# Retention floor of a confined trap layer: the centring assumption

## Statement

Trapped charge is initially uniform under a gate of length $L$, above an isolated nitride segment of length $S$, with $0<L<S$. The retained fraction $R(t)$ is the share of the initial charge that is still under the gate at time $t$. The premises are one-dimensional diffusion with constant diffusivity $D$, no drift, no vertical loss and impermeable segment ends.

For a centred gate, $R$ tends to $L/S$, and its slowest transient decays at the rate $4\pi^2D/S^2$. Now let the gate centre lie a distance $d$ from the segment centre, with the whole gate still inside the segment: $|d|\le (S-L)/2$. Define

$$\tau=\frac{S^2}{\pi^2D}.$$

Then:

- The floor remains $L/S$.
- For $d\ne0$ the slowest rate is $1/\tau=\pi^2D/S^2$, one quarter of the centred value.
- At fixed $t>0$ the first correction to the retained fraction is

$$\Delta R(t)=\frac{8d^2}{SL}\sum_{m=1}^{\infty}(-1)^{m+1}\sin^2\!\left(\frac{m\pi L}{2S}\right)e^{-m^2t/\tau}+O(d^4).$$

Centring therefore fixes the slowest rate but not the floor.

## Where centring enters

Measure $x$ from one end of the segment. The impermeable ends require $\partial n/\partial x=0$ at $x=0$ and $x=S$, so the diffusion modes are $\cos(m\pi x/S)$, with decay rates $m^2/\tau$. For unit initial charge, the line density is

$$n(x,t)=\frac1S\left[1+2\sum_{m=1}^{\infty}a_m\cos\!\left(\frac{m\pi x}{S}\right)e^{-m^2t/\tau}\right],$$

where $a_m$ is the average of $\cos(m\pi x/S)$ over the gate:

$$a_m=\frac{2S}{m\pi L}\sin\!\left(\frac{m\pi L}{2S}\right)\cos\!\left(\frac{m\pi}{2}+\frac{m\pi d}{S}\right).$$

Integrating $n$ over the gate produces the same average a second time:

$$R(t)=\frac LS+\sum_{m=1}^{\infty}A_m e^{-m^2t/\tau},\qquad A_m=\frac{2L}{S}a_m^2.$$

The constant term does not contain $d$, which proves the statement about the floor. The first two amplitudes are

$$A_1=\frac{8S}{\pi^2L}\sin^2\!\left(\frac{\pi L}{2S}\right)\sin^2\!\left(\frac{\pi d}{S}\right),$$

$$A_2=\frac{2S}{\pi^2L}\sin^2\!\left(\frac{\pi L}{S}\right)\cos^2\!\left(\frac{2\pi d}{S}\right).$$

At $d=0$ every odd mode has zero amplitude, while $A_2>0$. This is the step that uses centring, and it gives the rate $4/\tau$. For an allowed $d\ne0$, $A_1>0$ and the rate $1/\tau$ appears.

If $S=L$, the gate covers the segment and $d=0$ is forced. All $A_m$ then vanish, so there is no lateral loss.

## Derivation of the correction

The last factor of $a_m^2$ is $\sin^2(m\pi d/S)$ for odd $m$ and $1-\sin^2(m\pi d/S)$ for even $m$. Subtracting the centred result gives, to all orders in $d$,

$$\Delta R(t)=\sum_{m=1}^{\infty}(-1)^{m+1}\frac{8S}{m^2\pi^2L}\sin^2\!\left(\frac{m\pi L}{2S}\right)\sin^2\!\left(\frac{m\pi d}{S}\right)e^{-m^2t/\tau}.$$

Since $0\le y^2-\sin^2y\le y^4/3$, replacing $\sin^2(m\pi d/S)$ by $(m\pi d/S)^2$ changes the sum by at most

$$\frac{8\pi^2d^4}{3LS^3}\sum_{m=1}^{\infty}m^2e^{-m^2t/\tau}.$$

This sum converges for $t>0$, which proves the stated first correction.

The change of slowest rate is abrupt in $d$, but the amplitude of the new transient vanishes as $d^2$. The terms $m=1$ and $m=2$ are equal at

$$t_*=\frac{\tau}{3}\ln\frac{A_2}{A_1}=\frac{2\tau}{3}\ln\left|\frac{\cos(\pi L/2S)\cos(2\pi d/S)}{\sin(\pi d/S)}\right|,$$

provided that $A_2>A_1>0$. As $d\to0$, $t_*$ grows logarithmically without bound, so the centred behaviour is recovered at any fixed time.

## Size in a silicon-rich nitride segment

Consider a model segment at 85 °C with $S$ = 50 nm and $L$ = 30 nm. The diffusivity at this temperature is assumed to be 10⁻¹⁷ cm²/s, and the offset is assumed to be 2 nm. The numbers below belong to this model.

The floor is 0.600, $\tau$ is 2.53 × 10⁵ s, and the two transients are equal at $t_*$ = 2.56 × 10⁵ s. In the table, the centred excess is $R-L/S$ at $d=0$.

| Time (s) | Centred excess | $\Delta R$, all orders | $\Delta R$, first correction |
|---|---|---|---|
| 10⁵ | 0.0630 | 0.00551 | 0.00548 |
| 3 × 10⁵ | 0.00268 | 0.00408 | 0.00410 |
| 6 × 10⁵ | 2.34 × 10⁻⁵ | 0.00130 | 0.00131 |

The first correction agrees with the full one within 2 percent at all three times. At the first time the correction is smaller than the centred excess; at the other two it is larger. At the last time it is 55.4 times the centred excess, yet it amounts to only 0.00216 of the floor. In this model the offset thus barely changes the retained charge at that time, but it controls the remaining approach to the floor.

When does a small offset begin to govern the approach to the floor? The excess $R-L/S$ is plotted against $t/\tau$ for a centred gate and two offsets, with $S$ = 50 nm and $L$ = 30 nm held fixed. Each offset curve leaves the steep centred decay and bends over to the slower rate $1/\tau$, and the smaller offset does so later and at a lower excess.

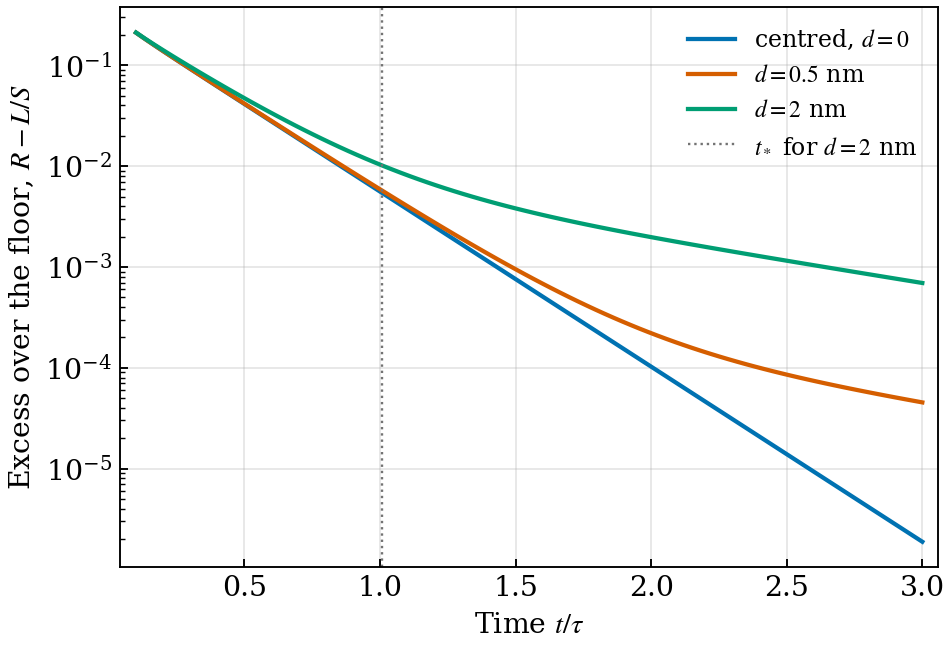

